Dear colleague,

Two holes on a copper ion and its oxygen neighbours can form a high-spin triplet or a singlet. I derive here which of the two is the ground state of a square CuO$_4$ plaquette and of a regular CuO$_6$ octahedron, and how the answer depends on the charge-transfer energy. At the end I give you numbers for a model of the octahedron in LaCuO$_3$.

\paragraph{Premises.}
The results hold for the cluster defined by four premises.
\begin{enumerate}
\item The cluster is isolated, its nuclei are fixed, and there is no spin--orbit coupling. Copper sits at the origin, four planar oxygens on the $x$ and $y$ axes, and two apical oxygens on the $z$ axis. I count holes from the state $d^{10}$ with full copper $3d$ and oxygen $2p$ shells, whose energy is zero. A hole on oxygen is written $\underline{L}$.
\item The orbitals open to a hole are the two real $e_g$ orbitals of copper, $d_a$ ($3z^2-r^2$) and $d_b$ ($x^2-y^2$), and on each oxygen the $p$ orbital that points at the copper. They are orthonormal. A hole has energy zero in either copper orbital and $\Delta$ in any oxygen orbital, and there is no hopping between oxygens. Thus $\Delta$, which may have either sign, is the cost of $d^9\to d^{10}\underline{L}$ for a single hole.
\item The copper--oxygen hopping has the two-centre $\sigma$ form, with bond amplitude $V>0$ in the plane and $\eta V$ along $z$, where $0\le\eta\le1$. The plaquette is $\eta=0$ and the regular octahedron is $\eta=1$.
\item Two holes that are both on copper interact through the Coulomb integrals of a $d$ shell, with Racah parameters $A$, $B>0$ and $C>0$. Otherwise they do not interact.
\end{enumerate}

\paragraph{The two hybridisations.}
Take the oxygen that lies along the unit vector $\mathbf n$. With a suitable phase for its orbital, the two-centre amplitude to $d_m$ ($m=a,b$) is the bond amplitude times the angular factor
\begin{equation}
f_a(\mathbf n)=\tfrac12\,(3n_z^2-1),\qquad
f_b(\mathbf n)=\tfrac{\sqrt3}{2}\,(n_x^2-n_y^2).
\end{equation}
For the oxygens in the order $+x,-x,+y,-y,+z,-z$, the amplitudes form the vectors
\begin{equation}
\mathbf t_a=V\left(-\tfrac12,-\tfrac12,-\tfrac12,-\tfrac12,\eta,\eta\right),\qquad
\mathbf t_b=\tfrac{\sqrt3}{2}\,V\,(1,1,-1,-1,0,0).
\end{equation}
These are orthogonal. Each of them, divided by its length, therefore defines a normalised oxygen orbital $L_m$ that couples to $d_m$ and not to the other copper orbital. The coupling $T_m$ is the length of the vector:
\begin{equation}\label{eq:T}
T_a=V\sqrt{1+2\eta^2},\qquad T_b=V\sqrt{3} .
\end{equation}
Hence $T_b\ge T_a>0$, with $T_b/T_a=\sqrt{3}$ in the plaquette and $T_b=T_a$ in the octahedron. I call the pair $(d_m,L_m)$ channel $m$. Within the two channels the one-hole Hamiltonian is
\begin{equation}
h=\sum_{m=a,b}\Big[\Delta\,|L_m\rangle\langle L_m|
+T_m\big(|d_m\rangle\langle L_m|+|L_m\rangle\langle d_m|\big)\Big].
\end{equation}
The four oxygen combinations orthogonal to $L_a$ and $L_b$ are nonbonding: they have energy $\Delta$ and couple to nothing. I set them aside for now and show below that the ground state has no hole in them.

\paragraph{The $d^8$ energies.}
The spatial wave function of two holes is symmetric for a singlet and antisymmetric for a triplet. For different orbitals $p$ and $q$ I write
\begin{equation}
|pq\rangle_\pm=\frac{|p\rangle|q\rangle\pm|q\rangle|p\rangle}{\sqrt2},\qquad
|pp\rangle=|p\rangle|p\rangle ,
\end{equation}
so that $|pq\rangle_-$ is a triplet and the others are singlets. In the tetragonal group, with the parity label dropped, channel $a$ transforms as $A_1$ and channel $b$ as $B_1$. Two holes in the same channel thus have symmetry $A_1$, and one hole in each gives $B_1$.

The Coulomb integrals of premise 4 for the $e_g$ pair are the repulsion $U_0$ within one orbital, the repulsion $U'$ between the two, and the exchange integral $K$:
\begin{equation}
U_0=A+4B+3C,\qquad U'=A-4B+C,\qquad K=4B+C .
\end{equation}
For real orbitals the integral that moves both holes from one orbital to the other is the same integral as $K$. The interaction $W$ therefore acts as
\begin{equation}\label{eq:W}
\begin{aligned}
W|d_ad_b\rangle_\pm&=(U'\pm K)\,|d_ad_b\rangle_\pm ,\\
W|d_bd_b\rangle&=U_0|d_bd_b\rangle+K|d_ad_a\rangle ,\\
W|d_ad_a\rangle&=U_0|d_ad_a\rangle+K|d_bd_b\rangle .
\end{aligned}
\end{equation}
The $d^8$ energies of the triplet ${}^3B_1$ and of the singlet ${}^1B_1$ are then
\begin{equation}\label{eq:Ut}
U_t=U'-K=A-8B,\qquad U_s=U'+K=A+2C=U_0-K .
\end{equation}
The ${}^1A_1$ configuration $d_b^2$ has the mean energy $U_0$, which exceeds $U_t$ by $12B+3C$.

Without hopping, the configurations $d^9\underline{L}$ and $d^{10}\underline{L}^2$ lie at $\Delta$ and $2\Delta$. The cost of moving one hole from the lowest $d^8$ state to oxygen is therefore
\begin{equation}
\Delta_{\rm eff}=\Delta-U_t .
\end{equation}
By negative charge transfer I mean $\Delta_{\rm eff}<0$. You can reach it at positive $\Delta$ by making the repulsion large enough.

\paragraph{The blocks of the Hamiltonian.}
The two-hole Hamiltonian is $H=h_1+h_2+W$, where $h_1$ and $h_2$ are $h$ acting on the first and the second hole. It conserves spin. None of its terms connects a state with both holes in one channel to a state with one hole in each, so it splits into blocks.

Start with the singlets $|d_md_m\rangle$, $|d_mL_m\rangle_+$, $|L_mL_m\rangle$ of one channel. Either hole of the first state can hop, which gives $T_m(|L_m\rangle|d_m\rangle+|d_m\rangle|L_m\rangle)=\sqrt{2}\,T_m|d_mL_m\rangle_+$. Hopping from the third state gives the same result. In this basis $H$ has the matrix $M(U_0,T_m)$, where
\begin{equation}\label{eq:M}
M(U,T)=\begin{pmatrix}
U&\sqrt{2}\,T&0\\
\sqrt{2}\,T&\Delta&\sqrt{2}\,T\\
0&\sqrt{2}\,T&2\Delta
\end{pmatrix}.
\end{equation}
By Eq.~\eqref{eq:W} the pair transfer $K$ joins the $d^8$ states of the two channels. With $P=\mathrm{diag}(1,0,0)$ the whole ${}^1A_1$ block is the $6\times6$ matrix
\begin{equation}\label{eq:HS}
H_S=\begin{pmatrix}M(U_0,T_b)&KP\\ KP&M(U_0,T_a)\end{pmatrix}.
\end{equation}
I call its lowest eigenvalue $E_S$.

With one hole in each channel, the basis is $|d_ad_b\rangle_\pm$, $|d_aL_b\rangle_\pm$, $|L_ad_b\rangle_\pm$, $|L_aL_b\rangle_\pm$. Each hole hops with the amplitude of its own channel, so for either sign the matrix is
\begin{equation}\label{eq:N}
N(U)=\begin{pmatrix}
U&T_b&T_a&0\\
T_b&\Delta&0&T_a\\
T_a&0&\Delta&T_b\\
0&T_a&T_b&2\Delta
\end{pmatrix},
\end{equation}
with $U=U_t$ for ${}^3B_1$ and $U=U_s$ for ${}^1B_1$. I call the lowest eigenvalue of $N(U_t)$ $E_T$. To simplify this matrix, put $\tau=\sqrt{T_a^2+T_b^2}$ and rotate the two $d^9\underline{L}$ states into
\begin{equation}
|1\rangle=\frac{T_a|d_aL_b\rangle_\pm+T_b|L_ad_b\rangle_\pm}{\tau},\qquad
|2\rangle=\frac{T_b|d_aL_b\rangle_\pm-T_a|L_ad_b\rangle_\pm}{\tau}.
\end{equation}
The two amplitudes from $|2\rangle$ to $|L_aL_b\rangle_\pm$ cancel. In the order $|d_ad_b\rangle_\pm$, $|1\rangle$, $|L_aL_b\rangle_\pm$, $|2\rangle$ the matrix becomes
\begin{equation}\label{eq:Nrot}
\tilde N(U)=\begin{pmatrix}
U&2T_aT_b/\tau&0&(T_b^2-T_a^2)/\tau\\
2T_aT_b/\tau&\Delta&\tau&0\\
0&\tau&2\Delta&0\\
(T_b^2-T_a^2)/\tau&0&0&\Delta
\end{pmatrix}.
\end{equation}

There remain the two ${}^3A_1$ triplets $|d_mL_m\rangle_-$. Their hopping amplitudes cancel by antisymmetry, so they are eigenstates at $\Delta$. With spin multiplicities we have found $6+4+12+6=28$ states, which is the number of ways of putting two holes into the eight spin orbitals of the two channels.

\paragraph{Infinite repulsion.}
Let $A\to\infty$ with the other parameters fixed, so that $\Delta_{\rm eff}\to-\infty$. The lowest eigenvalue of each block stays bounded: it cannot exceed the diagonal element $\Delta$, and for $U_t\ge0$ the interaction cannot push it below its value without interaction. The $d^8$ rows of the eigenvalue equations then force the $d^8$ amplitudes to vanish as $1/A$, and we may delete those rows and columns.

Equation~\eqref{eq:HS} falls apart into two $2\times2$ matrices, one for each channel. Equation~\eqref{eq:Nrot} leaves one $2\times2$ matrix and the uncoupled state $|2\rangle$ at $\Delta$. All three $2\times2$ matrices have the form
\begin{equation}
\begin{pmatrix}\Delta&\sqrt X\\ \sqrt X&2\Delta\end{pmatrix},
\end{equation}
with the secular equation $(\Delta-E)(2\Delta-E)=X$. Its lower root is
\begin{equation}\label{eq:Einf}
E_\infty(X)=\frac{3\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+X}\,,
\end{equation}
which falls as $X$ grows. Since $T_b\ge T_a$, the lowest singlet is that of channel $b$, and
\begin{equation}\label{eq:X}
X=2T_b^2\quad\text{for }{}^1A_1,\qquad
X=T_a^2+T_b^2\quad\text{for }{}^3B_1 .
\end{equation}
The first row of the $2\times2$ problem gives the ratio of the $d^{10}\underline{L}^2$ amplitude to the $d^9\underline{L}$ amplitude as $-(\Delta-E_\infty)/\sqrt X$. The $d^9\underline{L}$ weight is thus
\begin{equation}\label{eq:u}
u^2=\frac{X}{X+(\Delta-E_\infty)^2}
=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+4X}}\right),
\end{equation}
which exceeds one half for $\Delta>0$. Subtracting the two energies and rationalising the difference of the square roots, we get
\begin{equation}\label{eq:gapinf}
E_S-E_T\;\to\;-\,\frac{T_b^2-T_a^2}
{\sqrt{\Delta^2/4+2T_b^2}+\sqrt{\Delta^2/4+T_a^2+T_b^2}} .
\end{equation}
The singlet lies lower whenever $T_b>T_a$. In the plaquette, where $T_b/T_a=\sqrt{3}$, it has $X=6T_a^2$ against $4T_a^2$ for the triplet, so the singlet wins. By Eq.~\eqref{eq:u} it is mainly $d^9\underline{L}$ for $\Delta>0$. You can read the reason for the ordering from Eq.~\eqref{eq:X}: $B$ and $C$ have dropped out with the $d^8$ states, and the singlet uses the stronger channel for both holes, whereas the triplet has one hole in the weaker channel. In the octahedron the two energies coincide in this limit.

\paragraph{No other state competes.}
At finite $A$, use the lowest eigenvector of the truncated problem as a trial vector. Its mean energy is $E_\infty(X)$. It is not an eigenvector of the full block, because its $d^9\underline{L}$ part couples to $d^8$. The variational principle therefore gives the strict inequalities
\begin{equation}\label{eq:bound}
E_S<E_\infty(2T_b^2),\qquad E_T<E_\infty(\tau^2).
\end{equation}

A hole in a nonbonding orbital stays there and does not interact with its partner. The lowest energy of such a state is $\Delta$ plus the lowest eigenvalue of $h$, which is $\Delta/2-\sqrt{\Delta^2/4+T_b^2}$. The sum is $E_\infty(T_b^2)$, and this lies above both bounds in Eq.~\eqref{eq:bound}. So do the ${}^3A_1$ states at $\Delta$ and the states with two nonbonding holes at $2\Delta$, because $E_\infty(0)=\min(\Delta,2\Delta)$. Finally, $N(U_s)-N(U_t)$ is positive semidefinite, so ${}^1B_1$ cannot lie below $E_T$. The ground-state energy is thus the smaller of $E_S$ and $E_T$.

\paragraph{Finite repulsion.}
Write $x=\Delta-E$ and $y=2\Delta-E$, and let $c_8$, $c_9$, $c_{10}$ be the amplitudes of $d^8$, $d^9\underline{L}$, $d^{10}\underline{L}^2$ in channel $m$. The third row of Eq.~\eqref{eq:M} gives $c_{10}=-\sqrt{2}\,T_mc_9/y$. The second row then gives $c_9=-\sqrt{2}\,T_m\,y\,c_8/(xy-2T_m^2)$. In the first row this amounts to lowering $U_0$ by
\begin{equation}\label{eq:Sigma}
\Sigma_m=\frac{2T_m^2\,y}{xy-2T_m^2}.
\end{equation}
The two $d^8$ amplitudes of Eq.~\eqref{eq:HS} remain coupled by $K$, and the vanishing of their determinant is the singlet equation
\begin{equation}\label{eq:secS}
(U_0-E-\Sigma_a)(U_0-E-\Sigma_b)=K^2 .
\end{equation}
The same elimination in Eq.~\eqref{eq:Nrot} gives one term from the chain formed by $|1\rangle$ and $|L_aL_b\rangle_-$, and one from $|2\rangle$. The triplet equation is
\begin{equation}\label{eq:secT}
U_t-E=\frac{4T_a^2T_b^2\,y}{\tau^2\,(xy-\tau^2)}
+\frac{(T_b^2-T_a^2)^2}{\tau^2\,x}.
\end{equation}
By Eq.~\eqref{eq:bound}, the denominators are positive at $E=E_S$ in the singlet equation and at $E=E_T$ in the triplet equation. The divisions were therefore allowed, and $E_S$ and $E_T$ are the lowest roots.

\paragraph{Repulsion much smaller than $\Delta$.}
Now let $\Delta\to+\infty$ with $A$, $B$, $C$ and the ratios $\lambda_m=T_m^2/\Delta$ fixed, so that the holes stay on copper. The lowest roots remain finite: they lie below $U_0$, and above $\min(0,U_t)-2\lambda_b$ because no eigenvalue of $h$ is below $-\lambda_b$. Hence $x/\Delta\to1$, $y/\Delta\to2$ and $\Sigma_m\to2\lambda_m$. Since $4T_a^2T_b^2+(T_b^2-T_a^2)^2=\tau^4$, the right side of Eq.~\eqref{eq:secT} tends to $\lambda_a+\lambda_b$. Equation~\eqref{eq:secS} becomes a quadratic, and with the ligand-field splitting $\delta=\lambda_b-\lambda_a$ the roots are
\begin{equation}
E_T=U_t-\lambda_a-\lambda_b,\qquad
E_S=U_0-\lambda_a-\lambda_b-\sqrt{\delta^2+K^2}.
\end{equation}
With Eq.~\eqref{eq:Ut} their difference is
\begin{equation}\label{eq:gapion}
E_S-E_T=12B+3C-\sqrt{\delta^2+(4B+C)^2}\,.
\end{equation}
The term $12B+3C$ is the Coulomb advantage of the triplet over the configuration $d_b^2$. The square root is what the singlet recovers from the ligand field and from mixing with $d_a^2$. The triplet wins for $\delta/K<2\sqrt{2}$. In particular, if $\Delta$ grows at fixed hopping, then $\delta\to0$ and the triplet wins by $8B+2C$ in both geometries.

You can now combine the two limits. For any $\eta<1$, choose $\Delta$ so large that the triplet is the ground state, and then raise $A$. By Eq.~\eqref{eq:gapinf} the singlet ends up lower. Eigenvalues are continuous in $A$, so the ground state changes from ${}^3B_1$ to ${}^1A_1$ at a finite repulsion.

\paragraph{The octahedron.}
Put $T_a=T_b=T$. The two diagonal blocks of Eq.~\eqref{eq:HS} are then equal, and the difference and the sum of corresponding states of the two channels decouple. Their matrices are $M(U_0-K,T)=M(U_s,T)$ and $M(U_0+K,T)$. In Eq.~\eqref{eq:Nrot} the state $|2\rangle$ decouples, and $2T_aT_b/\tau=\tau=\sqrt{2}\,T$, so the rest is $M(U,T)$ again. Let $\varepsilon(U)$ be the lowest eigenvalue of $M(U,T)$. With the cubic labels of two $e_g$ holes, the three terms lie at
\begin{equation}\label{eq:terms}
\begin{aligned}
{}^3A_{2g}&:\quad \varepsilon(A-8B),\\
{}^1E_g&:\quad \varepsilon(A+2C),\\
{}^1A_{1g}&:\quad \varepsilon(A+8B+4C).
\end{aligned}
\end{equation}
The first is the former ${}^3B_1$. The doublet ${}^1E_g$ consists of ${}^1B_1$ and the difference combination from the tetragonal ${}^1A_1$ block.

Each basis state of $M$ couples to another, so $\varepsilon$ lies strictly below every diagonal element. The first and third rows give
\begin{equation}\label{eq:ratios}
\frac{c_8}{c_9}=-\frac{\sqrt{2}\,T}{U-\varepsilon},\qquad
\frac{c_{10}}{c_9}=-\frac{\sqrt{2}\,T}{2\Delta-\varepsilon},
\end{equation}
and the second row makes $\varepsilon$ the lowest root of
\begin{equation}\label{eq:cubic}
\Delta-\varepsilon=\frac{2T^2}{U-\varepsilon}+\frac{2T^2}{2\Delta-\varepsilon}.
\end{equation}
Equation~\eqref{eq:ratios} fixes the eigenvector up to normalisation. The eigenvalue is therefore nondegenerate within $M$, and the normalised weights $w_n=c_n^2$ are all positive. The trial vector $(1,-1,0)/\sqrt2$ shows that $U-\varepsilon\ge\sqrt{2}\,T+(U-\Delta)/2$. For $U>\Delta$ this means $w_9>w_8$: at negative charge transfer, $d^9\underline{L}$ outweighs $d^8$ in all three terms.

The Hellmann--Feynman theorem gives $d\varepsilon/dU=w_8>0$, so the terms are ordered as their $d^8$ energies are. In particular $E_T=\varepsilon(U_t)$, $E_S=\varepsilon(U_s)$, and
\begin{equation}\label{eq:gapoct}
E_S-E_T=\int_{U_t}^{U_s}w_8(U)\,dU>0 .
\end{equation}
The regular octahedron thus has a triplet ground state at every finite $A$, whatever the sign of $\Delta_{\rm eff}$.

The same formula bounds the gap. The function $\varepsilon(U)$ is a minimum over trial vectors of expressions linear in $U$, so it is concave and $w_8$ cannot increase with $U$. As $U_s-U_t=8B+2C$,
\begin{equation}\label{eq:sandwich}
(8B+2C)\,w_8(U_s)\;\le\;E_S-E_T\;\le\;(8B+2C)\,w_8(U_t).
\end{equation}
The gap is the ionic splitting multiplied by a mean $d^8$ weight. For $A\to\infty$, Eq.~\eqref{eq:ratios} gives $w_8\simeq2T^2u^2/A^2$, with $u^2$ from Eq.~\eqref{eq:u} at $X=2T^2$. The gap then closes from above as $4KT^2u^2/A^2$, in agreement with Eq.~\eqref{eq:gapinf} at $T_a=T_b$.

\paragraph{Numbers for a model of LaCuO$_3$.}
With lanthanum formally trivalent and oxygen divalent, copper is trivalent, which means two holes for each copper. I represent the compound by one isolated regular octahedron with the assumed parameters $A=7$~eV, $B=0.15$~eV, $C=0.6$~eV, $\Delta=3$~eV and $T_a=T_b=T=2.5$~eV. All the numbers that follow belong to this model.

The exchange integral is $K=1.2$~eV, the repulsion within one orbital is $U_0=9.4$~eV, and the triplet $d^8$ energy is $U_t=5.8$~eV. The charge-transfer energy is negative, $\Delta_{\rm eff}=-2.8$~eV. For the three terms of Eq.~\eqref{eq:terms}, Eqs.~\eqref{eq:cubic} and \eqref{eq:ratios} give these energies and weights:
\begin{center}
\begin{tabular}{lccccc}
\hline
Term & $U$ (eV) & $\varepsilon$ (eV) & $w_8$ & $w_9$ & $w_{10}$\\
\hline
${}^3A_{2g}$ & $5.8$ & $-0.757$ & $0.186$ & $0.639$ & $0.175$\\
${}^1E_g$ & $8.2$ & $-0.404$ & $0.115$ & $0.679$ & $0.207$\\
${}^1A_{1g}$ & $10.6$ & $-0.182$ & $0.075$ & $0.697$ & $0.228$\\
\hline
\end{tabular}
\end{center}
The ground state is the triplet, and more than half of its weight is $d^9\underline{L}$. It has $w_9+2w_{10}=0.99$ holes on oxygen, about one of the two. The lowest singlet lies $0.352$~eV higher, between the bounds $0.275$~eV and $0.446$~eV of Eq.~\eqref{eq:sandwich}. This gap is a fraction $0.15$ of the ionic splitting $8B+2C=2.4$~eV.

To see how this ordering depends on the apical oxygens, reduce $\eta$ while keeping $A$, $B$, $C$, $\Delta$ and the planar amplitude $V=T/\sqrt3=1.44$~eV. At $\eta=0$, Eq.~\eqref{eq:T} gives $T_a=V$, and Eqs.~\eqref{eq:secS} and \eqref{eq:secT} give $E_S=-0.298$~eV and $E_T=0.248$~eV. The singlet is now lower by $0.546$~eV. To locate a crossing in between, solve Eqs.~\eqref{eq:secS} and \eqref{eq:Sigma} for $T_a^2$ at a given singlet energy $E$,
\begin{equation}
\Sigma_a=U_0-E-\frac{K^2}{U_0-E-\Sigma_b},\qquad
T_a^2=\frac{xy\,\Sigma_a}{2\,(y+\Sigma_a)},
\end{equation}
and insert this into Eq.~\eqref{eq:secT}. The common root is $E=-0.305$~eV, reached at $T_a/T_b=0.81$, or $\eta=0.70$. At one and the same negative charge-transfer energy, the model thus has a singlet ground state as a plaquette and a triplet ground state as the regular octahedron that stands for LaCuO$_3$.

The gap $E_S-E_T$ in the figure shrinks but stays positive for the octahedron as $\Delta_{\rm eff}$ falls, whereas for each $\eta<1$ it changes sign and the singlet becomes the ground state. Here I vary $\Delta_{\rm eff}$ through $A$ and keep $B=0.15$~eV, $C=0.6$~eV, $\Delta=3$~eV and $V=1.44$~eV fixed. Stronger apical hopping moves the crossing to lower $\Delta_{\rm eff}$, and at $\eta=0.70$ it reaches the model's value of $-2.8$~eV.

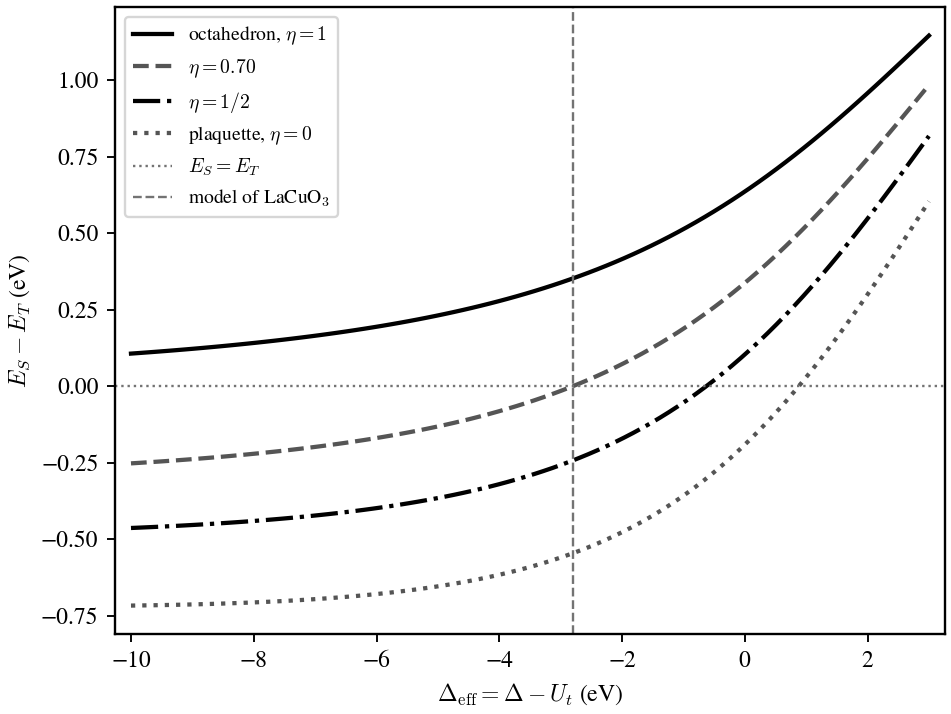

